# Appendix A. Energy spectrum of ions falling through a frozen matrix sheath

## A.1 Model and statement of the result

A plane wall lies at $x=0$ and a plasma fills the half-space $x>0$. Before the time $t=0$ the plasma is uniform, with electrons and singly charged positive ions of mass $M$, each of number density $n_0$. SI units are used, $e>0$ is the elementary charge, and the potential $\phi$ is zero in the undisturbed plasma. At $t=0$ the wall potential is stepped from zero to $-V_0$, with $V_0>0$. All quantities are uniform along the wall, and there is no magnetic field. Four premises define the model.

1. **Ion matrix.** At the instant of the step the electrons leave a layer $0<x<s_0$, while the ions have not yet moved. Beyond the sharp edge $s_0$ the plasma is neutral and free of field.
2. **Frozen field.** The potential formed at $t=0$ is held fixed at all later times, and the ions move in it as test particles.
3. **Cold start.** Every ion is at rest at $t=0$.
4. **Free flight.** Ions undergo no collisions, none is created or lost inside the layer, and each is absorbed when it reaches the wall.

By the first premise the layer carries the charge density $en_0$, and Poisson's equation with its edge conditions reads

$$
\frac{d^2\phi}{dx^2}=-\frac{en_0}{\varepsilon_0},\qquad \phi(s_0)=0,\qquad \phi'(s_0)=0 .
$$

Two integrations give $\phi=-(en_0/2\varepsilon_0)(s_0-x)^2$. The wall condition $\phi(0)=-V_0$ fixes the thickness of the layer, so that

$$
\phi(x)=-V_0\left(1-\frac{x}{s_0}\right)^2,\qquad s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}} . \tag{A1}
$$

The $x$ component of the electric field is

$$
F(x)=-\phi'(x)=-\frac{en_0}{\varepsilon_0}\,(s_0-x)=-\frac{2V_0}{s_0^2}\,(s_0-x). \tag{A2}
$$

It is negative throughout the layer and therefore drives positive ions towards the wall. Ions at $x\ge s_0$ feel no force and remain at rest. The ions set in motion are those of the layer, and their number per unit wall area is $N_0=n_0s_0$.

Let $N(E)$ be the number of ions per unit area that strike the wall with kinetic energy below $E$, counted over all $t>0$. The result to be derived is

$$
\frac{dN}{dE}=\frac{n_0s_0}{2eV_0\sqrt{1-E/eV_0}},\qquad 0<E<eV_0, \tag{A3}
$$

with no ions outside this interval, and with the mean impact energy

$$
\langle E\rangle=\tfrac23\,eV_0 . \tag{A4}
$$

Here and below $E/eV_0$ stands for $E/(eV_0)$. Both derivations start from (A1) and (A2), and neither uses a result of the other.

## A.2 First derivation: energy conservation and counting

### Impact energy of one ion

Label each ion by its starting position $x_0$, with $0<x_0<s_0$. By (A2) the force on it points to the wall and grows in magnitude as it moves. The force is thus at least as large as its nonzero initial value during the whole flight, and the ion reaches the wall in a finite time.

The potential does not depend on time, so the sum of the kinetic energy and the potential energy $e\phi$ is conserved. The ion starts with no kinetic energy and arrives with kinetic energy $E$, which gives

$$
e\phi(x_0)=E+e\phi(0).
$$

With (A1) this becomes

$$
E(x_0)=eV_0\left[1-\left(1-\frac{x_0}{s_0}\right)^2\right]. \tag{A5}
$$

The impact energy tends to zero for an ion starting next to the wall and to $eV_0$ for one starting next to the edge. Its derivative,

$$
\frac{dE}{dx_0}=-eF(x_0)=\frac{2eV_0}{s_0}\left(1-\frac{x_0}{s_0}\right),
$$

is positive inside the layer. Equation (A5) therefore maps the interval $0<x_0<s_0$ one to one onto $0<E<eV_0$. In solving for $x_0$ the positive square root applies, because $1-x_0/s_0>0$:

$$
x_0(E)=s_0\left(1-\sqrt{1-\frac{E}{eV_0}}\right). \tag{A6}
$$

### Counting the ions

Since the map is increasing, the ions that arrive with energy below $E$ are those that started between the wall and $x_0(E)$. None is lost on the way, and their initial density is $n_0$. Hence

$$
N(E)=n_0\,x_0(E)=n_0s_0\left(1-\sqrt{1-\frac{E}{eV_0}}\right). \tag{A7}
$$

Differentiation with respect to $E$ gives

$$
\frac{dN}{dE}=\frac{n_0s_0}{2eV_0}\left(1-\frac{E}{eV_0}\right)^{-1/2},
$$

which is (A3). Equation (A7) also gives $N(eV_0)=N_0$, so the spectrum accounts for every ion of the layer.

The spectrum diverges at $E=eV_0$ because $dE/dx_0$ vanishes at the edge, together with the field. The divergence is integrable: by (A7), the fraction of the ions arriving within $\Delta E$ of the upper limit is $\sqrt{\Delta E/eV_0}$. At the lower end the spectrum takes the finite value $N_0/2eV_0$.

### Mean, width and median

Introduce $\xi=1-x_0/s_0=\sqrt{1-E/eV_0}$. The uniform matrix distributes the ions uniformly over $0<\xi<1$, and (A5) reads $E=eV_0(1-\xi^2)$. The mean energy is then

$$
\langle E\rangle=\frac1{N_0}\int_0^{eV_0}E\,\frac{dN}{dE}\,dE=eV_0\int_0^1(1-\xi^2)\,d\xi=\tfrac23\,eV_0 ,
$$

which is (A4). The same substitution gives the second moment,

$$
\langle E^2\rangle=(eV_0)^2\int_0^1(1-\xi^2)^2\,d\xi=\tfrac{8}{15}\,(eV_0)^2 .
$$

The variance is $\left(\tfrac{8}{15}-\tfrac49\right)(eV_0)^2=\tfrac{4}{45}(eV_0)^2$, so the standard deviation is

$$
\sigma_E=\frac{2\,eV_0}{3\sqrt5}. \tag{A8}
$$

Setting $N=N_0/2$ in (A7) gives the median energy $\tfrac34eV_0$, which belongs to the ion that starts in the middle of the layer.

## A.3 Second derivation: fluid flow and the flux at the wall

### Equations of the flow

The second route treats the ions as a cold fluid, finds their flux and velocity at the wall as functions of time, and then eliminates the time. Let $y=s_0-x$ be the distance from the edge, so that the wall is at $y=s_0$. Let $n(y,t)$ be the ion density and $u(y,t)$ the fluid velocity, counted positive towards the wall. By (A2) the force per unit mass in this direction is $\omega^2y$, where

$$
\omega=\sqrt{\frac{e^2n_0}{\varepsilon_0M}}
$$

is the ion plasma frequency. Combining this definition with $s_0$ from (A1) gives

$$
\tfrac12M\omega^2s_0^2=eV_0 . \tag{A9}
$$

For Newtonian motion without pressure, sources or friction, the equations of continuity and momentum are

$$
\frac{\partial n}{\partial t}+\frac{\partial(nu)}{\partial y}=0,\qquad
\frac{\partial u}{\partial t}+u\frac{\partial u}{\partial y}=\omega^2y . \tag{A10}
$$

They are to be solved on $0<y<s_0$ with the initial values $n=n_0$ and $u=0$.

### Solution

The force is linear in $y$ and the initial density is uniform. We therefore seek a solution with $u=a(t)\,y$ and a density $n(t)$ independent of position. Substitution in (A10) removes $y$ and leaves two ordinary differential equations,

$$
\dot a+a^2=\omega^2,\qquad \dot n+an=0,
$$

with $a(0)=0$ and $n(0)=n_0$. The first is a Riccati equation. Putting $a=\dot g/g$ gives $\dot a+a^2=\ddot g/g$ and turns it into the linear problem

$$
\ddot g=\omega^2g,\qquad g(0)=1,\qquad \dot g(0)=0,
$$

whose solution is $g=\cosh\omega t$. The second equation becomes $d(ng)/dt=0$, so that $n=n_0/g$. The flow is

$$
u(y,t)=\omega y\tanh\omega t,\qquad n(t)=\frac{n_0}{\cosh\omega t}. \tag{A11}
$$

The characteristics of (A10) are the flow lines $dy/dt=u$, here $y=y_0\cosh\omega t$ for a line starting at $y_0$. Lines with different $y_0$ do not cross, so the velocity remains single-valued. The edge $y=0$ is itself a flow line, and at the wall the lines leave the region. Every point of the layer is thus joined by one characteristic to the initial data. No boundary values are needed, and (A11) is the solution of the initial-value problem.

### Flux and energy at the wall

The number of ions absorbed per unit area and time is $\Gamma=nu$, evaluated at $y=s_0$:

$$
\Gamma(t)=n_0s_0\,\omega\,\frac{\sinh\omega t}{\cosh^2\omega t}. \tag{A12}
$$

The ions absorbed at time $t$ all have the velocity $u(s_0,t)$. With (A9) their kinetic energy is

$$
E_w(t)=\tfrac12M\omega^2s_0^2\tanh^2\omega t=eV_0\tanh^2\omega t . \tag{A13}
$$

Integration of (A12) gives the number collected per unit area up to time $t$,

$$
N_w(t)=\int_0^t\Gamma\,dt'=N_0\left(1-\frac1{\cosh\omega t}\right), \tag{A14}
$$

which tends to $N_0$ as $t\to\infty$.

The derivative of the flux is proportional to $(1-\sinh^2\omega t)/\cosh^3\omega t$. The flux therefore peaks when $\sinh\omega t=1$. At that moment it equals $N_0\omega/2$, and the arriving ions have the energy $eV_0/2$.

### Elimination of the time

The wall energy rises from zero towards $eV_0$ at the rate

$$
\frac{dE_w}{dt}=2eV_0\,\omega\,\frac{\sinh\omega t}{\cosh^3\omega t},
$$

which is positive for $t>0$. Each energy interval $dE$ is consequently supplied during a single time interval $dt=dE/(dE_w/dt)$, in which $\Gamma\,dt$ ions arrive per unit area. It follows that

$$
\frac{dN}{dE}=\frac{\Gamma}{dE_w/dt}=\frac{n_0s_0}{2eV_0}\cosh\omega t . \tag{A15}
$$

The identity $1-\tanh^2\omega t=1/\cosh^2\omega t$ and (A13) give $\cosh\omega t=(1-E/eV_0)^{-1/2}$. Inserting this in (A15) yields (A3). The ions of energy $E$ arrive at the time

$$
t(E)=\frac1\omega\,\operatorname{artanh}\sqrt{\frac{E}{eV_0}} . \tag{A16}
$$

### Mean energy from the energy flux

The energy delivered per unit wall area is the time integral of $\Gamma E_w$. With $\tau=\omega t$ and $\sinh^2\tau=\cosh^2\tau-1$,

$$
Q=\int_0^\infty\Gamma E_w\,dt=N_0eV_0\int_0^\infty\frac{\sinh^3\tau}{\cosh^4\tau}\,d\tau
=N_0eV_0\left[\frac1{3\cosh^3\tau}-\frac1{\cosh\tau}\right]_0^\infty=\tfrac23N_0eV_0 .
$$

Division by the total number $N_0$ from (A14) gives (A4).

## A.4 Hydrogen ions from a 20 kV step

Take the ions to be protons, the step to be $V_0=$ 20 kV, and the plasma to have an assumed density of 1.0 × 10¹⁰ cm⁻³. The lengths, times and doses below are those of this model plasma.

The matrix layer is 14.9 mm thick, and the field at the wall has the magnitude $2V_0/s_0=$ 26.9 kV/cm. The layer holds a dose $N_0$ of 1.49 × 10¹⁰ ions per cm². The time scale $1/\omega$ is 7.60 ns. The ion current density $e\Gamma$ peaks at 0.157 A/cm², 6.69 ns after the step.

The spectrum extends to 20 keV. Its mean is 13.3 keV, its median 15 keV and its standard deviation 5.96 keV. The energy delivered to the wall is $Q=$ 0.318 J/m². In the table, the starting positions follow from (A6), the arrival times from (A16) and the fractions from (A7).

| Impact energy (keV) | Starting position $x_0$ (mm) | Arrival time (ns) | Ions below this energy (%) |
|---|---|---|---|
| 5 | 1.99 | 4.17 | 13.4 |
| 10 | 4.35 | 6.69 | 29.3 |
| 15 | 7.43 | 10.0 | 50 |
| 18 | 10.2 | 13.8 | 68.4 |
| 19.8 | 13.4 | 22.7 | 90 |

Because the impact energy increases with time, the last column is also the fraction collected by the listed time. The normalised spectrum $N_0^{-1}\,dN/dE$ contains neither $n_0$ nor $M$, so the energies and fractions are independent of the assumed density. The positions and times scale as $n_0^{-1/2}$, and the dose scales as $n_0^{1/2}$.

A steep rise towards $eV_0$ dominates the normalised spectrum, plotted from (A3) for $V_0=$ 20 kV: it starts at 0.025 keV⁻¹ and has only doubled at the median of 15 keV, while the broad low-energy part pulls the mean down to 13.3 keV. The curve stops at 19.8 keV, and the remaining 10 % of the ions lie in the integrable divergence between there and 20 keV.

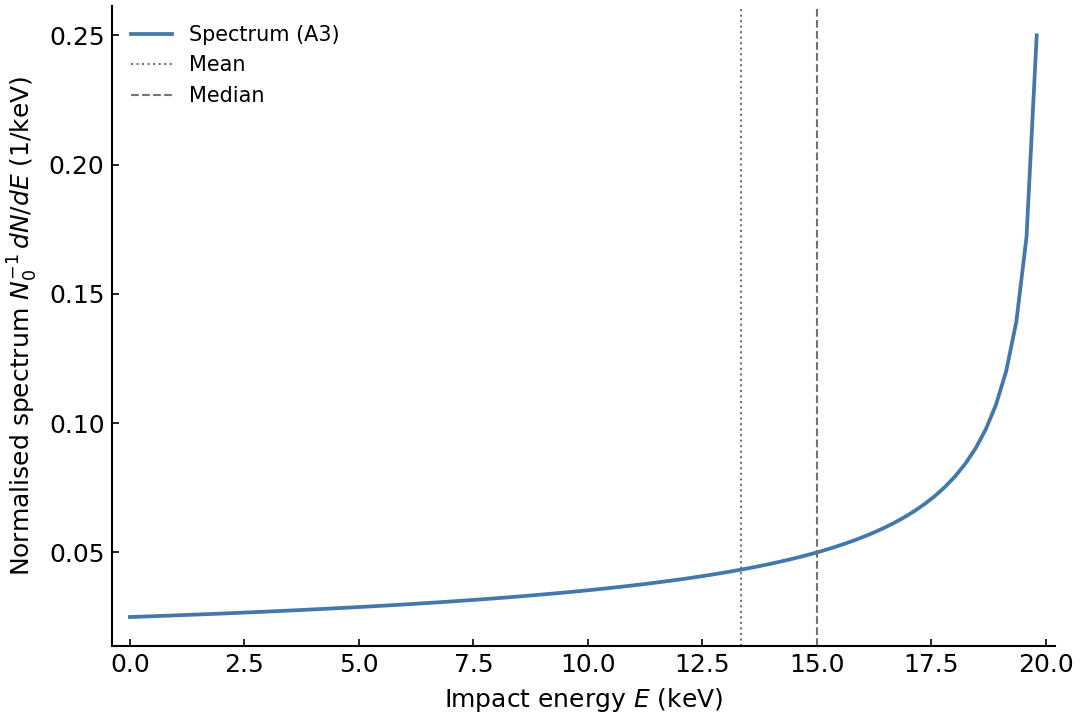

## A.5 What each route assumes

### The first route

Both routes use the four premises of Section A.1. In the first, the frozen field supplies the conservation law, and the cold start makes the impact energy a function of the starting position. Free flight allows a count of starting positions to serve as a count of arrivals. The route further requires a field that points to the wall throughout the layer, so that each ion arrives and the map from $x_0$ to $E$ is invertible.

The relation between kinetic energy and velocity does not enter. The first derivation therefore holds for relativistic motion too, and for a mixture of singly charged ions of different masses with total density $n_0$. It gives no arrival times.

The parabolic shape enters when (A1) is inserted. For any static potential whose field points to the wall, and any initial density $n_i(x_0)$ of test ions, the same counting gives

$$
\frac{dN}{dE}=\frac{n_i(x_0)}{e\,|F(x_0)|},\qquad E=e\left[\phi(x_0)-\phi(0)\right].
$$

For example, uniformly distributed ions in a prescribed potential $-V_0(1-x/s_0)^p$, with $p\ge1$, arrive with $E=eV_0(1-\xi^p)$. Their mean energy is $eV_0\,p/(p+1)$. The factor $\tfrac23$ in (A4) is thus the value for the exponent $p=2$, which Poisson's equation assigns to a uniform planar matrix.

### The second route

The second route assumes Newtonian motion of a single ion species. For the protons of Section A.4 the limiting speed $\omega s_0$ is 0.653 % of the speed of light. The fluid description requires a single-valued velocity, which the flow lines of (A11) were shown to preserve. The reduction to ordinary differential equations uses the linearity of the force in $y$ and the uniformity of the initial density. The elimination of time in (A15) uses the monotonic rise of $E_w$.

Energy conservation is not invoked. If the force per unit mass is $\Omega^2(t)\,y$, with a prescribed function $\Omega(t)$ and a fixed edge, the substitution $u=y\dot g/g$, $n=n_0/g$ still solves the fluid equations, now with $\ddot g=\Omega^2(t)\,g$. The frozen field enters this route as the choice $\Omega=\omega$ at all times.

The second route also gives the spectrum for a finite counting time. If the count stops at $t_c$, the spectrum is (A3) cut off at the energy $eV_0\tanh^2\omega t_c$, and it contains the number $N_w(t_c)$ given by (A14). The full spectrum and the mean (A4) belong to the limit $\omega t_c\to\infty$.

### The shared premise of a frozen field

By Gauss's law the field (A2) corresponds to the charge density $\varepsilon_0\,dF/dx=en_0$ at all times. By (A11) the moving ions carry the charge density $en_0/\cosh\omega t$. The relative difference is

$$
\frac{n_0-n(t)}{n_0}=1-\frac1{\cosh\omega t}=\frac{N_w(t)}{N_0}.
$$

The fraction of the source charge that the ions no longer supply thus equals the fraction already collected. It reaches one half when $\cosh\omega t=2$, which is 10.0 ns after the step in the model hydrogen plasma. The frozen field is therefore an independent premise and does not follow from Poisson's equation for the moving ions. Equations (A3) and (A4) describe cold, collisionless test ions in the prescribed potential (A1), counted until the layer has emptied.